The Stoner integral $I=-2\int\gamma^2 f_{mm}(n)\,d^3r$ measures the exchange-correlation energy gained by spin polarization. Here $\gamma$ is the normalized density of one 3d electron, and $f_{mm}$ is the second derivative of the exchange-correlation energy density with respect to spin density, taken at total density $n$. With soft orbitals, a compensation charge $\hat g$ restores the norm of $\gamma$, but its radial form remains a choice. The example is a nonrelativistic, spherical iron atom ($3d^64s^2$) in the local spin-density approximation.

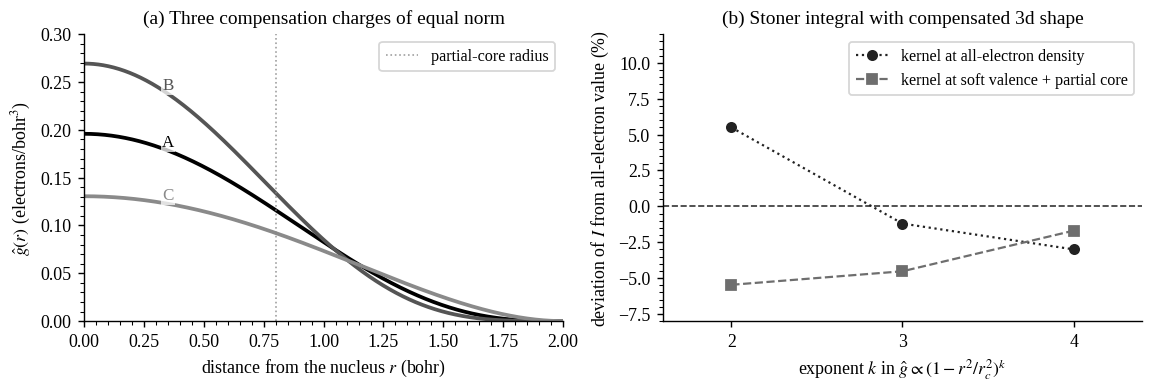

At equal norm, a larger exponent $k$ draws charge inward, so the heights at the nucleus in (a) identify the curves.

In (b), the circles isolate the error of the shape $\gamma$; the step from circle to square adds that of the kernel density. With the all-electron density in the kernel, $k=3$ is the best of the three. Its square lies about 3 percentage points below its circle, so the two errors add. At $k=4$ the step points upward and offsets part of the shape error. This exponent therefore wins with the soft density, through cancellation rather than a better shape.

The ranking holds for these radii. A PAW on-site correction using the same soft densities removes the dependence on $k$.